# How long may a bias pulse last over a gate oxide?

Dear colleague,

The longest bias pulse your gate oxide can take is set by a charge budget. The conductor above the oxide gains positive charge from arriving ions and from the secondary electrons it emits. If no electrons return during the pulse, and if the gate oxide carries all the electric flux of that charge, the oxide reaches its breakdown field $E_b$ at

$$t_b=\frac{\varepsilon E_b}{r\,J_i\,(1+\gamma)} .$$

Here $\varepsilon$ is the permittivity of the oxide, $r$ the antenna area ratio, $J_i$ the ion current density and $\gamma$ the secondary-electron yield. The oxide thickness is absent. Below I derive this, then restore the two fluxes that the simple model leaves out, and finally turn the time limit into a dose limit per pulse.

## Premises and conventions

1. A conductor collects ions on an exposed area $A_a$. It lies over a gate oxide of area $A_g$ and thickness $d$, and $r=A_a/A_g>1$.
2. The conductor is an equipotential. The substrate beneath the oxide is the other plate, and voltage drops inside either plate are left out. Edge fields are left out too.
3. Each ion carries one elementary charge $e$. The current density $J_i$ counts ions alone, is uniform over $A_a$ and is constant during the pulse.
4. Each ion releases on average $\gamma$ electrons, which leave the conductor and do not come back. No plasma electrons reach it during the pulse.
5. The oxide conducts no current below $E_b$, and $E_b$ is taken to be the same for every thickness considered.
6. At $t=0$ the conductor is uncharged and the oxide field is zero.

The oxide field $E$ is counted positive when it points from the conductor to the substrate. A pulse is called safe if $E<E_b$ throughout it. This criterion concerns the breakdown field and makes no statement about wear below that field.

## Step 1: the charge on the conductor

An ion that lands and is neutralised leaves a charge $+e$ on the conductor. Each electron that departs removes $-e$, which is again a gain of $+e$. One ion therefore adds $e(1+\gamma)$.

The number of ions arriving per unit area and time is $J_i/e$, so the conductor's charge $Q$ obeys

$$\frac{dQ}{dt}=\frac{J_i}{e}\,A_a\,e(1+\gamma)=J_i(1+\gamma)A_a .$$

With $Q(0)=0$ and a constant current, integration gives

$$Q(t)=J_i(1+\gamma)A_a\,t .$$

The two contributions add because positive charge coming in and negative charge going out are electric currents in the same direction.

## Step 2: the field in the oxide

Enclose the conductor in a closed surface whose lower face runs through the gate oxide. In the simple model all the electric flux leaves through the area $A_g$. Gauss's law then reads

$$\varepsilon E A_g=Q .$$

Insert the charge from Step 1 and use $A_a/A_g=r$:

$$E(t)=\frac{r\,J_i(1+\gamma)}{\varepsilon}\,t .$$

The antenna gathers charge over $A_a$, while the flux of that charge is squeezed through $A_g$. This is the origin of the factor $r$.

## Step 3: the time limit

The field grows linearly from zero. Setting $E(t_b)=E_b$ and solving for the time gives

$$t_b=\frac{\varepsilon E_b}{r\,J_i(1+\gamma)} .$$

Because $E(t)$ rises monotonically, every pulse shorter than $t_b$ is safe under the premises, and a pulse of length $t_b$ just reaches breakdown.

## Why the thickness cancels

The same result follows from the capacitor picture. The gate capacitance is $C=\varepsilon A_g/d$, and the voltage at breakdown is $V_b=E_b d$. The charge needed is

$$CV_b=\frac{\varepsilon A_g}{d}\,E_b d=\varepsilon E_b A_g .$$

A thicker oxide tolerates a higher voltage, but its capacitance is lower by the same factor. Dividing the required charge by the current $J_i(1+\gamma)rA_g$ returns $t_b$.

The energy provides a second check on the factors. The charging current delivers the work

$$\int_0^{t_b}E(t)\,d\;J_i(1+\gamma)rA_g\,dt
=\frac{d\,A_g\,[rJ_i(1+\gamma)]^2}{\varepsilon}\,\frac{t_b^2}{2}
=\frac{1}{2}\,\varepsilon E_b^2A_g d .$$

The last expression is the field energy density at breakdown times the oxide volume, as it must be for a capacitor without leakage. The energy does depend on $d$, although the time does not.

## Restoring the field oxide and the sheath field

Your antenna also has a part that lies beside the gate. Let this part, of area $A_a-A_g=(r-1)A_g$, rest on a field oxide of thickness $d_f>d$ and the same permittivity $\varepsilon$. Its field is $E_f$. In addition, the plasma sheath has a field of magnitude $E_s$ at the upper surface, pointing into the conductor. I take $E_s$ to be constant on the pulse plateau and no larger at earlier times.

Gauss's law now contains three fluxes. The sheath flux enters the closed surface and thus has a minus sign:

$$\varepsilon E A_g+\varepsilon E_f(r-1)A_g-\varepsilon_0E_s\,rA_g=Q .$$

Both oxides lie between the same two equipotentials, so $E_fd_f=Ed$. Since $d<d_f$, the field is higher in the gate oxide, which therefore reaches a common breakdown field first. Eliminating $E_f$ and inserting $Q$ gives

$$E(t)=\frac{r\,[J_i(1+\gamma)t+\varepsilon_0E_s]}
{\varepsilon\,[1+(r-1)d/d_f]} .$$

Set this equal to $E_b$ and solve for the time, which I call $t_b'$:

$$t_b'=\frac{1}{J_i(1+\gamma)}
\left[\frac{\varepsilon E_b}{r}\left(1+(r-1)\frac{d}{d_f}\right)-\varepsilon_0E_s\right].$$

This holds when the bracket is positive and the plateau has been reached by $t_b'$. The field oxide stores part of the charge and lengthens the time. The sheath field adds flux through the gate and shortens it.

For $d_f\to\infty$ and $E_s\to0$ we recover $t_b$. The independence of thickness thus belongs to the model in which the gate oxide carries all the flux. With a finite $d_f$, the ratio $d/d_f$ enters.

Subtracting the two times shows when the simple formula remains a safe bound. The condition $t_b'\ge t_b$ is equivalent to

$$\frac{r-1}{r}\,\frac{\varepsilon E_bd}{d_f}\ \ge\ \varepsilon_0E_s .$$

If you do not know $d_f$ but can establish this inequality, use $t_b$ as the limit.

The two formulas also differ for a very large antenna. As $r\to\infty$, $t_b$ tends to zero, whereas

$$t_b'\to\frac{\varepsilon E_bd/d_f-\varepsilon_0E_s}{J_i(1+\gamma)} .$$

In that limit the added antenna area brings its own storage capacitance along with its own current.

## From pulse length to dose control

Return to the simple model. The ion fluence delivered in a time $t_b$ is

$$N_b=\frac{J_it_b}{e}=\frac{\varepsilon E_b}{e\,r(1+\gamma)} .$$

The ion current has cancelled. Raising $J_i$ shortens the permitted pulse but leaves the permitted fluence per pulse unchanged, provided $\gamma$ stays the same.

If your instrument measures the net conduction current density $J_m=J_i(1+\gamma)$ at the conductor, the time limit becomes

$$t_b=\frac{\varepsilon E_b}{rJ_m} .$$

You then need no separate value of $\gamma$ for the oxide limit. You still need it for the dose, because the ion fluence in a time $t$ is $J_mt/[e(1+\gamma)]$.

**A finite rise time.** Suppose the ion current rises linearly from zero to $J_i$ during a time $\tau_r$ and then stays constant. For $t\ge\tau_r$ its integral is

$$\int_0^t J(t')\,dt'=\frac{J_i\tau_r}{2}+J_i(t-\tau_r)
=J_i\left(t-\frac{\tau_r}{2}\right).$$

The limit moves to $t_b+\tau_r/2$, provided $t_b\ge\tau_r/2$. The fluence at the limit is still $N_b$, since the charge budget is the same. The pulse length here includes the whole time during which ions arrive.

**Charge left between pulses.** Suppose electrons arriving in the gap between pulses reduce the conductor's charge to a fraction $\rho$ of its value, with $0\le\rho<1$. Let each pulse of length $t_p$ add a charge $\Delta Q$. At the end of pulse $n$ the charge is

$$Q_n=\Delta Q\sum_{k=0}^{n-1}\rho^k
=\Delta Q\,\frac{1-\rho^n}{1-\rho}\le\frac{\Delta Q}{1-\rho} .$$

Since $\Delta Q$ is proportional to $t_p$, choosing $t_p<(1-\rho)t_b$ keeps every pulse of the train safe. Full neutralisation, $\rho=0$, restores the single-pulse limit. If nothing is neutralised, $\rho=1$, the sum equals $n$ and the total pulse time $nt_p$ must stay below $t_b$.

## Illustration: your polysilicon antenna

Take a SiO$_2$ gate oxide of 5 nm under a polysilicon antenna with $r=$ 100. The remaining parameters define a model of this structure. I assume a relative permittivity of 3.9, a breakdown field of 1 V/nm, an ion current density of 1 mA/cm² and a yield $\gamma=$ 0.5.

The gate oxide reaches breakdown when the charge per gate area is

$$\varepsilon E_b=\kappa\varepsilon_0E_b,$$

where $\kappa$ is the relative permittivity. This equals 0.0345 C/m². The antenna supplies charge per gate area at the rate $rJ_i(1+\gamma)$, which is 1500 A/m². Their quotient is the simple limit:

**$t_b=$ 23.0 µs.**

The voltage across the oxide at that moment is 5 V. The permitted ion fluence per pulse is 1.44 × 10¹¹ cm⁻².

For a requested ion fluence of 10¹⁵ cm⁻² and full neutralisation between pulses, you need at least 6960 equal pulses.

To see what the omitted fluxes do, assume further a field oxide of 500 nm under the rest of the antenna and a plateau sheath field of 2000 V/cm. The extended formula gives $t_b'=$ 45.7 µs. This exceeds $t_b$, so in this model a pulse shorter than 23.0 µs remains safe when both fluxes are included.

The time to breakdown is plotted below against the antenna ratio $r$ for both formulas, with $d=$ 5 nm, $d_f=$ 500 nm, $E_s=$ 2000 V/cm, $\kappa=$ 3.9, $E_b=$ 1 V/nm, $J_i=$ 1 mA/cm² and $\gamma=$ 0.5 held fixed. The two limits nearly agree for a small antenna, but as $r$ grows $t_b$ keeps falling as $1/r$, while $t_b'$ levels off towards 22.9 µs.

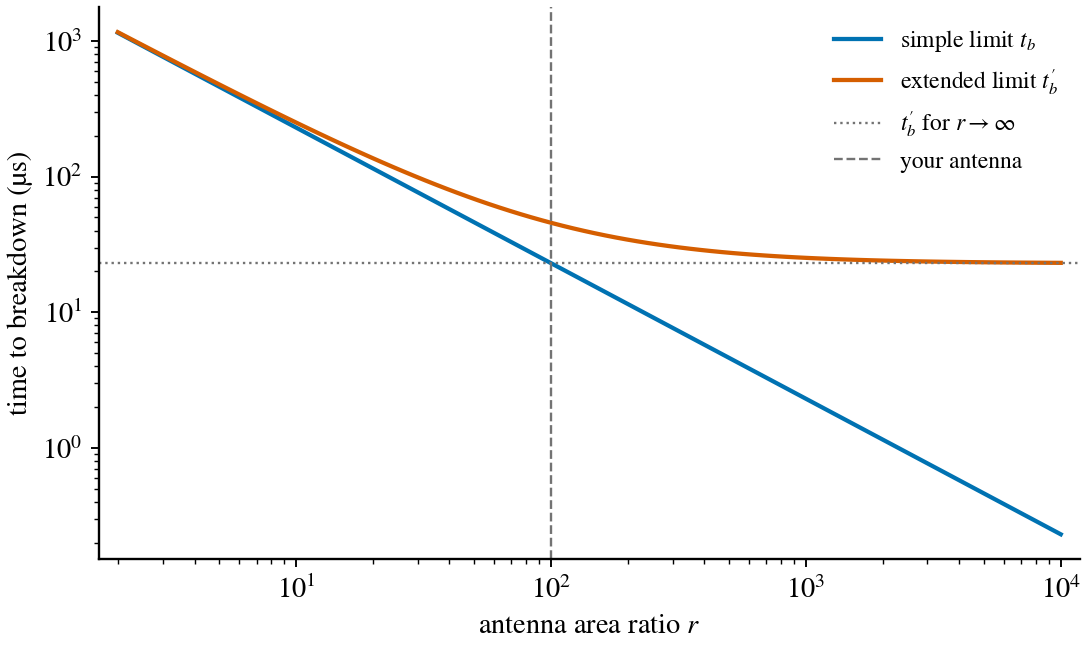

